# Spreading pressure of an oxygen layer on Ag(111): the assumption of independent sites

## Question

The (111) face of a silver contact film is in equilibrium with oxygen gas at 500 K and 100 Pa. Two models of the adsorbed layer are compared. In the molecular layer each O₂ occupies one site. In the dissociative layer each O₂ splits into two adatoms, and each adatom occupies one site. For both layers the Langmuir model gives

$$\Pi=-N_s kT\ln(1-\theta),$$

which equals $N_s kT\ln(1+Kp)$ for the molecular layer and $N_s kT\ln(1+\sqrt{Kp})$ for the dissociative one.

**Conventions.** $\Pi=\gamma_0-\gamma$ is the lowering of the surface free energy, where $\gamma$ is the surface excess grand potential per area at fixed temperature and fixed strain of the solid, and $\gamma_0$ is its value for the clean face. $N_s$ is the number of sites per area, $\theta$ the occupied fraction of sites, and $K$ the adsorption constant of the layer in question, with the unit of an inverse pressure.

**Premises.** The gas is ideal. All excess oxygen sits in the adsorbed layer, and none dissolves in the silver. The sites are equivalent and form a triangular lattice, so each has $z=6$ nearest neighbours. A site holds at most one particle.

**Data of the model.** The assumed site density is $N_s$ = 14 nm⁻². The assumed adsorption constant is $K$ = 0.001 Pa⁻¹, taken equal for the two layers. Two particles on neighbouring sites repel each other with an assumed energy $w$ = 5 meV, also taken equal for the two layers. The numerical results are those of this model.

**Tasks**

- (a) Derive the Langmuir result and name the step at which the absence of lateral interactions enters. (5 marks)
- (b) Derive the first correction in $w$ at fixed pressure. (6 marks)
- (c) Derive the first correction at fixed coverage and explain its sign. (5 marks)
- (d) Evaluate the correction for both layers, and bound the error of the first-order result. (5 marks)
- (e) Find the largest relative correction that repulsion can cause at any pressure. (4 marks)

## Solution

### (a) Where the assumption enters

Let $\mu$ be the chemical potential of the particles that occupy the sites, and let $q$ be the partition function of one particle on one site, its binding energy included. Define

$$\lambda=q\,e^{\mu/kT}.$$

For the molecular layer $\mu=\mu_{\mathrm{O_2}}$. The ideal gas has $\mu_{\mathrm{O_2}}=\mu^\circ+kT\ln(p/p^\circ)$, so $\lambda$ is proportional to $p$:

$$\lambda=Kp\qquad\text{(molecular)}.$$

For the dissociative layer the equilibrium O₂ ⇌ 2 O(ads) requires $\mu=\tfrac12\mu_{\mathrm{O_2}}$, so $\lambda$ is proportional to $\sqrt p$:

$$\lambda=\sqrt{Kp}\qquad\text{(dissociative)}.$$

At constant temperature and strain the Gibbs equation reads $d\gamma=-N_s\theta\,d\mu$. Since $d\mu=kT\,d\ln\lambda$,

$$d\Pi=N_s kT\,\theta\,\frac{d\lambda}{\lambda}.\tag{1}$$

Equation (1) holds with or without lateral interactions. What it needs is the isotherm $\theta(\lambda)$.

Consider $M$ sites on an area $A$, with $N_s=M/A$. If the energy of a particle does not depend on whether its neighbours are present, the grand partition function is a product of $M$ equal factors, one for each site:

$$\Xi_0=(1+\lambda)^M .\tag{2}$$

**This factorisation is the step that uses the assumption.** It gives the probability that a site is occupied,

$$\theta_0=\frac{\lambda}{1+\lambda}.$$

With this isotherm and $\Pi=0$ at $\lambda=0$, equation (1) integrates to

$$\Pi_0=N_s kT\int_0^\lambda\frac{d\lambda'}{1+\lambda'}=N_s kT\ln(1+\lambda)=-N_s kT\ln(1-\theta_0).\tag{3}$$

Inserting the two forms of $\lambda$ gives the two stated results. The factor $\tfrac12$ in the chemical potential of the adatoms turns $Kp$ into $\sqrt{Kp}$ and leaves the prefactor $N_s kT$ unchanged.

### (b) First correction at fixed pressure

Let $B$ be the number of neighbouring pairs of sites that are both occupied. The lateral energy is $wB$, with $w>0$ for repulsion. With $x=w/kT$, each configuration acquires the weight $e^{-xB}$, and

$$\Xi=\Xi_0\,\langle e^{-xB}\rangle_0 .\tag{4}$$

The index 0 marks the average over the layer without interactions at the same $\lambda$, hence at the same pressure. The layer contributes $-kT\ln\Xi$ to the grand potential, so $\Pi=(kT/A)\ln\Xi$. For $w=0$ this reproduces equation (3).

Expanding the logarithm of the average gives

$$\ln\Xi=M\ln(1+\lambda)-x\langle B\rangle_0+\frac{x^2}{2}\left(\langle B^2\rangle_0-\langle B\rangle_0^2\right)-\dots\tag{5}$$

There are $zM/2$ neighbouring pairs of sites on a lattice with periodic edges. In the reference layer the two sites of a pair are independent, so both are occupied with probability $\theta_0^2$. Therefore $\langle B\rangle_0=\tfrac12 zM\theta_0^2$, and to first order in $w$

$$\boxed{\;\Pi=N_s kT\ln(1+\lambda)-\frac z2N_s w\left(\frac{\lambda}{1+\lambda}\right)^2\;}\tag{6}$$

with $\lambda=Kp$ or $\lambda=\sqrt{Kp}$. At fixed pressure, repulsion reduces the spreading pressure.

**Second-order term.** This term measures the error of equation (6). The variance of $B$ has two contributions:

- Each pair of sites has the variance $\theta_0^2-\theta_0^4$.
- Each pair shares one site with $2(z-1)$ other pairs. The covariance with each of these is $\theta_0^3-\theta_0^4$.

Pairs without a common site are independent. Summing over all $zM/2$ pairs gives

$$\frac{\langle B^2\rangle_0-\langle B\rangle_0^2}{M}=\frac z2\,\theta_0^2(1-\theta_0)\left[1+(2z-1)\theta_0\right].\tag{7}$$

The second-order contribution to $\Pi$ is therefore

$$\Pi_2=N_s kT\,\frac{x^2}{2}\,\frac z2\,\theta_0^2(1-\theta_0)\left[1+(2z-1)\theta_0\right],\tag{8}$$

which is positive.

### (c) First correction at fixed coverage

The coverage follows from equation (1) as $\theta=\lambda\,\partial(\Pi/N_s kT)/\partial\lambda$. Since $\lambda\,d\theta_0/d\lambda=\theta_0(1-\theta_0)$, equation (6) gives

$$\theta=\theta_0-zx\,\theta_0^2(1-\theta_0).\tag{9}$$

Repulsion lowers the coverage at fixed pressure. To first order the inverse relation is $\theta_0=\theta+zx\,\theta^2(1-\theta)$. Inserted into the logarithm, it gives

$$-\ln(1-\theta_0)=-\ln(1-\theta)+zx\,\theta^2 .$$

In the second term of equation (6), $\theta_0$ may be replaced by $\theta$, because the difference is of second order. The sum is

$$\boxed{\;\Pi=-N_s kT\ln(1-\theta)+\frac z2N_s w\,\theta^2\;}\tag{10}$$

The correction has the same magnitude as in equation (6) to first order, but the opposite sign. The two equations answer different questions. At fixed pressure, repulsion expels particles and $\Pi$ falls. At fixed coverage, a higher pressure is needed to keep the particles on the surface, and $\Pi$ rises.

Equation (10) has the same form for both layers, because the pressure has been eliminated. For a prescribed coverage of 0.25, the Langmuir term is 27.8 mJ m⁻², and the correction adds 2.10 mJ m⁻².

**Error to penalise.** An answer that inserts the shifted coverage (9) into $-N_s kT\ln(1-\theta)$ and stops there obtains the loss $zN_s w\theta_0^2$ at fixed pressure. This is twice the correct first-order loss. The missing piece is the pair term in equation (10).

### (d) Size of the correction at the stated temperature and pressure

The ratio of the repulsion to the thermal energy is $x=w/kT$ = 0.116. With $z=6$ the loss in equation (6) is $3N_s w\theta_0^2$.

| Quantity | Molecular layer | Dissociative layer |
|---|---:|---:|
| $\lambda$ | 0.100 | 0.316 |
| $\theta_0$ | 0.0909 | 0.240 |
| Langmuir value $\Pi_0$ (mJ m⁻²) | 9.21 | 26.6 |
| First-order change (mJ m⁻²) | −0.278 | −1.94 |
| Relative change (%) | −3.02 | −7.31 |
| Second-order term $\Pi_2$ (mJ m⁻²) | 0.0293 | 0.312 |

The relative loss is larger in the dissociative layer. Here $Kp<1$, so $\sqrt{Kp}>Kp$: at equal $K$ the adatoms cover more of the surface and meet more neighbours.

**Bounds without expansion.** The exponential function is convex, so Jensen's inequality applied to equation (4) gives

$$\langle e^{-xB}\rangle_0\ \ge\ e^{-x\langle B\rangle_0}.$$

For repulsion, $xB\ge0$ in every configuration, so the same average is at most 1. Together,

$$0\ \le\ \Pi_0-\Pi\ \le\ \frac z2N_s w\,\theta_0^2\qquad(w\ge 0,\ \text{fixed pressure}).\tag{11}$$

The first-order loss is thus an upper bound on the full loss in this model. For the dissociative layer, the full spreading pressure lies between 24.6 and 26.6 mJ m⁻².

**Check on a finite lattice.** Take a periodic patch of 3 × 3 sites of the triangular lattice. Its nine sites fall into three sets of three, and each site neighbours the six sites of the other two sets. If $a$ and $b$ sites are occupied in the first two sets, each particle in the third set has $a+b$ occupied neighbours. The sum over the third set can be carried out:

$$\Xi_9=\sum_{a=0}^{3}\sum_{b=0}^{3}\binom3a\binom3b\lambda^{a+b}e^{-xab}\left[1+\lambda e^{-x(a+b)}\right]^3 .\tag{12}$$

For the dissociative layer, $\Pi=N_s kT\,\tfrac19\ln\Xi_9$ gives a loss of 1.68 mJ m⁻². The first-order loss is 1.94 mJ m⁻², and the loss with the second-order term included is 1.63 mJ m⁻². The value for the patch lies between these two.

### (e) Largest relative correction at any pressure

Dividing the upper bound in (11) by $\Pi_0$ gives

$$\frac{\Pi_0-\Pi}{\Pi_0}\ \le\ \frac z2\,\frac{w}{kT}\,h(\lambda),\qquad h(\lambda)=\frac{1}{\ln(1+\lambda)}\left(\frac{\lambda}{1+\lambda}\right)^2 .\tag{13}$$

The function $h$ is positive and tends to zero both for $\lambda\to0$ and for $\lambda\to\infty$. Its logarithmic derivative is

$$\frac{d\ln h}{d\lambda}=\frac{2}{\lambda(1+\lambda)}-\frac{1}{(1+\lambda)\ln(1+\lambda)},$$

which has the sign of $2\ln(1+\lambda)-\lambda$. This expression is concave, vanishes at $\lambda=0$ and rises there with slope 1. It tends to $-\infty$ at large $\lambda$, so it has one positive zero $\lambda^*$, and $h$ has its maximum there:

$$2\ln(1+\lambda^*)=\lambda^*,\qquad h(\lambda^*)=\frac{2\lambda^*}{(1+\lambda^*)^2}.\tag{14}$$

The numerical solution is $\lambda^*$ = 2.51, with $h(\lambda^*)$ = 0.407. The corresponding Langmuir coverage is 0.715.

For the assumed repulsion at 500 K, the relative loss of spreading pressure is therefore at most 14.2 % at any pressure. This limit is the same for both layers, since $z$, $w$ and $T$ are the same for both and the pressure enters the bound (13) only through $\lambda$. The pressures at which the bound peaks differ: $\lambda^*/K$ = 2510 Pa for the molecular layer and $\lambda^{*2}/K$ = 6310 Pa for the dissociative layer.

The molecular and dissociative layers are compared through the upper bound (13) on their relative loss of spreading pressure, plotted against $p$ at $T$ = 500 K, $K$ = 0.001 Pa⁻¹ and $w$ = 5 meV. Both curves reach the same maximum, but the dissociative one peaks at a higher pressure and is broader on the logarithmic pressure axis. At the stated pressure of 100 Pa the bound is larger for the dissociative layer, and both layers are still below the maximum.

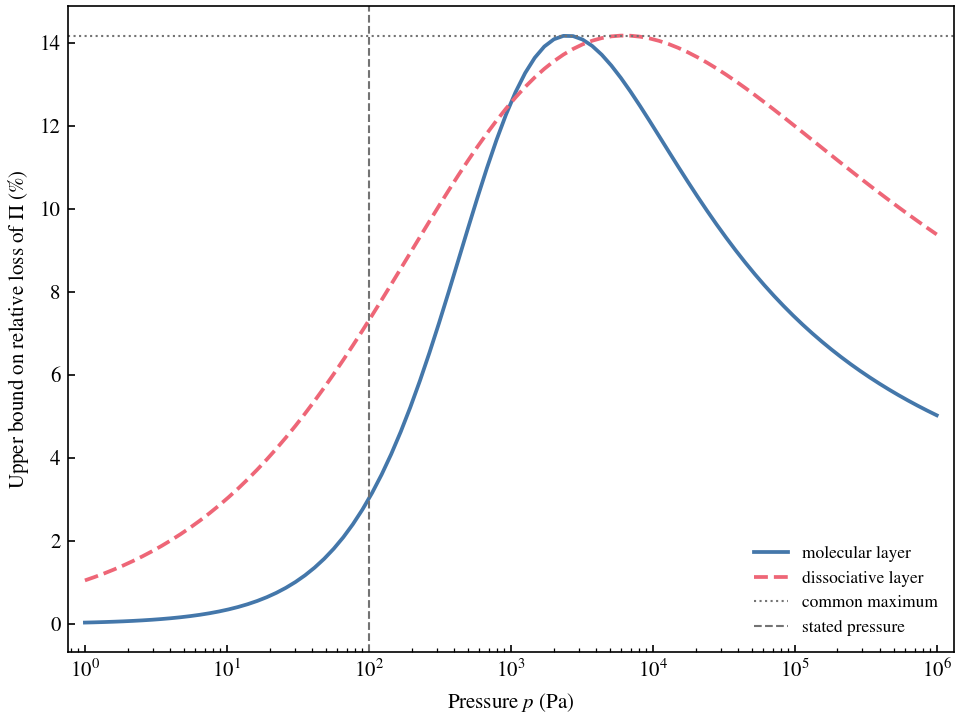

**Final answer.** The Langmuir spreading pressure rests on the factorisation (2). Dropping it changes $\Pi$ by $-\tfrac z2N_s w\theta_0^2$ at fixed pressure and by $+\tfrac z2N_s w\theta^2$ at fixed coverage, to first order in $w$. For the dissociative model layer at 500 K and 100 Pa, the first-order change at fixed pressure is −7.31 % of the Langmuir value.